# How high does the Fermi level climb during freeze-out?

**Student:** Cool an n-type semiconductor without acceptors and the electrons return to their donors. Surely the Fermi level then slides steadily to its zero-temperature value. Why should it have a maximum?

**Lecturer:** Because two counts compete, the band states and the donor states, and one of them depends on temperature. The claim to prove is this. In deep freeze-out without compensation,

$$E_F=\frac{E_c+E_D}{2}+\frac{kT}{2}\ln\frac{N_D}{gN_c(T)} ,$$

and this level peaks at the temperature $T^*$ where $N_c(T^*)=N_De^{-3/2}/g$, at a height $\tfrac34kT^*$ above the midpoint $E_m=(E_c+E_D)/2$.

**Student:** What do the symbols stand for, and what is being assumed?

**Lecturer:** $E_c$ is the conduction band edge, $E_D$ the donor level, and $\Delta=E_c-E_D>0$ the ionisation energy. All three are taken as independent of temperature. $E_F$ is the chemical potential of the electrons, $N_D$ the donor density and $n$ the density of electrons in the band. The band is parabolic, with density-of-states mass $m$, which includes all equivalent valleys. Donors are independent of one another, and each holds either no electron or one electron in any of $g$ states at $E_D$. Holes are left out.

## Problem 1: Counting the band

*Find $n$ as a function of $E_F$ when $E_F$ lies well below $E_c$, and bound the error of the approximation.*

**Solution.**

**Lecturer:** With two spin states per orbital, the number of states per volume up to wave number $\kappa$ is $\kappa^3/(3\pi^2)$. Put $\kappa=\sqrt{2m\varepsilon}/\hbar$, where $\varepsilon=E-E_c$, and differentiate:

$$D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}.$$

Let $\eta=(E_F-E_c)/kT$ and $x=\varepsilon/kT$. The Fermi function is

$$\frac{1}{1+e^{x-\eta}}=\frac{e^{\eta-x}}{1+e^{\eta-x}} .$$

Replacing the last denominator by 1 gives the Boltzmann form. Since $\int_0^\infty\sqrt{x}\,e^{-x}dx=\sqrt\pi/2$,

$$n=N_c\,e^{-(E_c-E_F)/kT},\qquad N_c=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.$$

**Student:** You replaced a denominator by 1. How do I know what that costs?

**Lecturer:** For $u>0$ we have $1-u<1/(1+u)<1$. Set $u=e^{\eta-x}$ and integrate. The term in $u$ brings $\int_0^\infty\sqrt x\,e^{-2x}dx$, which is smaller than the leading integral by the factor $2^{3/2}$. Hence

$$1-\frac{e^{\eta}}{2^{3/2}}<\frac{n}{N_ce^{\eta}}<1 .$$

The relative error is below $e^\eta/2^{3/2}$, so it vanishes as $E_F$ drops many $kT$ below the edge. From here on I use the Boltzmann form as a premise, and we check it at the end.

## Problem 2: Counting the donors

*Find the density of ionised donors and solve the neutrality condition for $n$.*

**Solution.**

**Student:** I would take the Fermi function at $E_D$ for the occupied fraction. Where does $g$ enter?

**Lecturer:** Through the statistical weights of one donor. The empty donor has weight 1. The occupied donor has $g$ states, each of weight $e^{(E_F-E_D)/kT}$. Double occupation is excluded by premise, so the sum of weights ends there, and

$$N_D^+=\frac{N_D}{1+g\,e^{(E_F-E_D)/kT}} .$$

For $g=1$ the occupied fraction $1-N_D^+/N_D$ reduces to your Fermi function.

Without acceptors, neutrality of the mean densities reads $n=N_D^+$. Problem 1 gives $e^{(E_F-E_D)/kT}=(n/N_c)e^{\Delta/kT}$. Define

$$K=\frac{N_c}{g}e^{-\Delta/kT}.$$

Then $n(1+n/K)=N_D$, or

$$n^2+Kn-KN_D=0 .$$

The positive root is $n=\sqrt{K^2/4+KN_D}-K/2$. With

$$n_0=\sqrt{KN_D}=\sqrt{\frac{N_cN_D}{g}}\;e^{-\Delta/2kT},\qquad q=\frac{n_0}{2N_D},$$

we have $K/2=n_0q$, and therefore

$$n=n_0\left(\sqrt{1+q^2}-q\right)=n_0\,e^{-\operatorname{arsinh}q}.$$

**Student:** Why dress up a quadratic root as an exponential?

**Lecturer:** Because the Fermi level contains $\ln n$. The logarithm now splits into a simple part and a correction with a definite sign.

## Problem 3: The Fermi level

*Derive the freeze-out formula and say what "deep" means.*

**Solution.**

**Lecturer:** Invert the result of Problem 1, $E_F=E_c+kT\ln(n/N_c)$, and insert $n$:

$$E_F=E_c-\frac{\Delta}{2}+\frac{kT}{2}\ln\frac{N_D}{gN_c}-kT\operatorname{arsinh}q .$$

Since $E_c-\Delta/2=E_m$, the first three terms are the formula we want. Call their sum $E_0(T)$. For $q>0$ we have $0<\operatorname{arsinh}q<q$, so

$$E_0-kT\,q<E_F<E_0 .$$

Deep freeze-out means $q\ll1$. Because $n/N_D<n_0/N_D=2q$, it also means that a small fraction of the donors is ionised.

**Student:** The level sits in the gap between $E_D$ and $E_c$, where there are no states at all. What holds it there?

**Lecturer:** Neutrality. For $q\ll1$ the condition $n=N_D^+$ becomes

$$N_c\,e^{-(E_c-E_F)/kT}=\frac{N_D}{g}\,e^{-(E_F-E_D)/kT}.$$

If $N_c=N_D/g$, the two exponents must agree, and $E_F$ is at the midpoint. If $N_c<N_D/g$, the band has the smaller prefactor and needs the larger exponential, so $E_F$ moves towards $E_c$. If $N_c>N_D/g$, it moves towards $E_D$.

**Student:** And since $N_c$ falls on cooling, $E_F$ should keep moving up towards the band.

**Lecturer:** The logarithm does grow on cooling, but it is multiplied by $kT$. That product is the next problem.

## Problem 4: The maximum

*Find the temperature and the height of the maximum of $E_0(T)$.*

**Solution.**

**Lecturer:** From $N_c\propto T^{3/2}$ follows $d\ln N_c/dT=3/(2T)$. Hence

$$\frac{dE_0}{dT}=\frac{k}{2}\left[\ln\frac{N_D}{gN_c}-\frac32\right].$$

The bracket decreases steadily with $T$. It is positive at low $T$, negative at high $T$, and vanishes once, at

$$N_c(T^*)=\frac{N_D}{g}\,e^{-3/2}.$$

So this stationary point is the maximum of $E_0$ over all temperatures. There the logarithm equals $3/2$, and

$$E_0(T^*)-E_m=\frac{kT^*}{2}\cdot\frac32=\frac34\,kT^* .$$

**Student:** That fixes $T^*$ through $N_c$. I want the temperature itself.

**Lecturer:** Insert $N_c$ from Problem 1 and raise both sides to the power $2/3$. The factor $e^{-3/2}$ turns into $e^{-1}$:

$$kT^*=\frac{2\pi\hbar^2}{e\,m}\left(\frac{N_D}{2g}\right)^{2/3},$$

where $e$ is the base of natural logarithms.

**Student:** The ionisation energy has dropped out. A deeper donor should freeze out at a higher temperature, so shouldn't it peak at a higher temperature too?

**Lecturer:** $\Delta$ sets $n_0$, and with it the range where $q\ll1$. In $E_0$ it enters through $E_m$, which is a constant and has no derivative. The peak position is therefore set by $N_D$, $g$ and $m$. Both $T^*$ and the height grow as $N_D^{2/3}$ and fall as $1/m$.

## Problem 5: The shape, and the correction we dropped

*Write $E_0$ in terms of $t=T/T^*$. Then show that the maximum of the full $E_F$ from Problem 3 approaches that of $E_0$ when $q(T^*)\to0$.*

**Solution.**

**Lecturer:** Since $N_c(T)=t^{3/2}N_c(T^*)$, the logarithm is $\ln(N_D/gN_c)=\tfrac32(1-\ln t)$. So

$$\frac{E_0-E_m}{kT^*}=\frac34\,t\,(1-\ln t).$$

One curve serves every donor density and mass. It starts at zero for $t\to0$, because $t\ln t\to0$. It reaches $3/4$ at $t=1$ and returns to zero at $t=e$, where $N_c=N_D/g$.

Where does the level lie above the midpoint, and where below? The plot shows $(E_0-E_m)/kT^*$ against $t$, with $N_D$, $g$, $m$ and $\Delta$ held fixed as the temperature varies. The level is above the midpoint between $t=0$ and $t=e$, with its crest at $t=1$, and below it at higher temperatures.

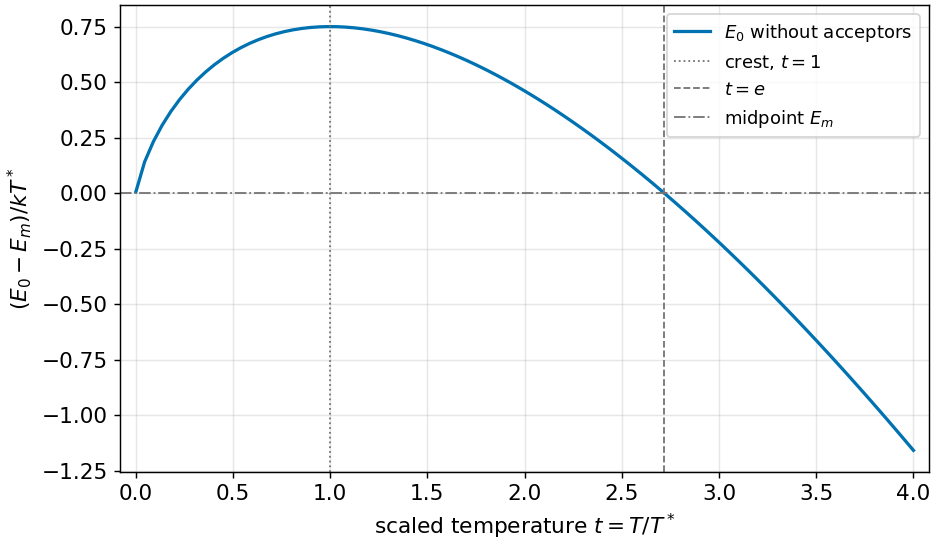

**Student:** So cooling from above $eT^*$ takes the level up through the midpoint, over a crest and back to the midpoint. But you found the crest of $E_0$, and the full level is $E_0-kT\operatorname{arsinh}q$. A small correction could have a large slope.

**Lecturer:** Then let us avoid slopes and compare heights. Write $q^*=q(T^*)$. Problem 4 gives $\sqrt{N_c/(gN_D)}=e^{-3/4}/g$ at $T^*$, so

$$q^*=\frac{1}{2g}\,e^{-3/4-\Delta/2kT^*}.$$

The full level lies below $E_0$ at every $T>0$, hence below $E_m+\tfrac34kT^*$. At $T^*$ it lies above $E_m+(\tfrac34-q^*)kT^*$. Its maximum is therefore caught between the two:

$$\frac34-q^*<\frac{E_F^{\max}-E_m}{kT^*}<\frac34 .$$

**Student:** That settles the height. What about the position?

**Lecturer:** Let the full maximum be at $t_m$. There $E_0$ is higher still, so

$$t_m(1-\ln t_m)>1-\frac43\,q^* .$$

The function on the left has a single peak, of height 1 at $t=1$. The inequality confines $t_m$ to an interval around 1 that shrinks to a point as $q^*\to0$.

## Problem 6: A few acceptors

*Add acceptors of density $N_A\ll N_D$, all of them ionised. How far does the level shift in deep freeze-out?*

**Solution.**

**Student:** If $N_A$ is tiny compared with $N_D$, why bother?

**Lecturer:** Because the density it has to be compared with is a different one. Each acceptor takes an electron from a donor, so neutrality reads $n+N_A=N_D^+$. While $N_D^+\ll N_D$, Problem 2 gives

$$N_D^+=\frac{N_D}{g}\,e^{-(E_F-E_D)/kT}=\frac{KN_D}{n}=\frac{n_0^2}{n}.$$

So $n(n+N_A)=n_0^2$. The positive root has the form met before:

$$n=n_0\,e^{-\operatorname{arsinh}(N_A/2n_0)},\qquad E_F=E_0-kT\operatorname{arsinh}\frac{N_A}{2n_0}.$$

The yardstick for $N_A$ is $n_0$, which falls exponentially on cooling.

**Student:** Then for any fixed $N_A>0$ the acceptors win in the end.

**Lecturer:** Yes. For $N_A\gg n_0$ the root becomes $n=n_0^2/N_A$, which means $N_D^+=N_A$, and

$$E_F=E_D+kT\ln\frac{N_D}{gN_A}.$$

As $T\to0$ this goes to $E_D$, whereas for $N_A=0$ the level goes to $E_m$. The two limits $T\to0$ and $N_A\to0$ do not commute.

At $T^*$ the downward shift equals the height of the crest when $\operatorname{arsinh}(N_A/2n_0)=3/4$, that is, at

$$N_A=2n_0(T^*)\sinh\frac34 .$$

## Problem 7: Phosphorus-doped silicon as a model

*Apply the results to a model of silicon with 10¹⁷ phosphorus donors per cm³. Find $T^*$, the height of the crest and the sensitivity to acceptors.*

**Solution.**

**Lecturer:** Besides the donor density the model needs three parameters. I assume a donor degeneracy $g$ of 2, for one orbital level with two spin states, a density-of-states mass of 1.1 free-electron masses, and an ionisation energy of 45 meV. The numbers that follow belong to this model.

The band density at the crest is

$$N_c(T^*)=\frac{N_D}{g}\,e^{-3/2},$$

which is 1.12 × 10¹⁶ cm⁻³. The closed form of Problem 4 then gives

- $T^*$ = 1.59 K, with $kT^*$ = 0.137 meV;
- a crest 0.103 meV above the midpoint;
- a Fermi level 22.4 meV below the band edge at the crest.

The scaled curve of Problem 5 supplies the neighbourhood:

| $T/T^*$ | $T$ (K) | $E_0-E_m$ (meV) |
|---|---|---|
| 1/2 | 0.794 | 0.0869 |
| 1 | 1.59 | 0.103 |
| 2 | 3.18 | 0.0630 |
| $e$ | 4.32 | 0 |
| 4 | 6.35 | −0.159 |

**Student:** You promised to check the premises.

**Lecturer:** At the crest the relative error of the Boltzmann form is below 3.14 × 10⁻⁷². The deep-freeze-out parameter $q$ grows with temperature, so its largest value in the table is in the last row, and that is 4.78 × 10⁻¹⁹. Both conditions hold in the model.

**Student:** Those are suspiciously small. How many free electrons are left at the crest?

**Lecturer:** With $q^*\ll1$ the density is $n_0(T^*)$, which comes to 9.90 × 10⁻⁵⁶ cm⁻³. On average, one free electron needs a volume of 1.01 × 10⁵⁵ cm³.

**Student:** Then the word "uncompensated" is carrying the whole result. Put one acceptor into each cubic centimetre.

**Lecturer:** Problem 6 answers that. At $T^*$ the level drops by 17.3 meV, which is 169 times the height of the crest. It then sits 5.26 meV above the donor level. To keep the drop below the height of the crest, the acceptor density must stay below 1.63 × 10⁻⁵⁵ cm⁻³.

**Student:** Does the maximum disappear, then?

**Lecturer:** It moves. Maximise the level of Problem 6 with that one acceptor per cubic centimetre. On heating from absolute zero, $E_F$ first climbs from $E_D$ along the acceptor-controlled line. Once $n_0$ overtakes $N_A$, it joins the curve $E_0$. The maximum is now at 7.24 K, above the temperature $eT^*$ at which $E_0$ crosses the midpoint. There $E_0$ is already below $E_m$, and so is the new maximum, by 0.261 meV.

**Student:** So the crest at $\tfrac34kT^*$ is a property of the model with $N_A=0$, and in this example one acceptor per cubic centimetre replaces it by a different maximum.

**Lecturer:** Yes. For $N_A=0$, mean neutrality puts the crest at 1.59 K and 0.103 meV above the midpoint. With acceptors, compare $N_A$ with $n_0(T^*)$ before using either number.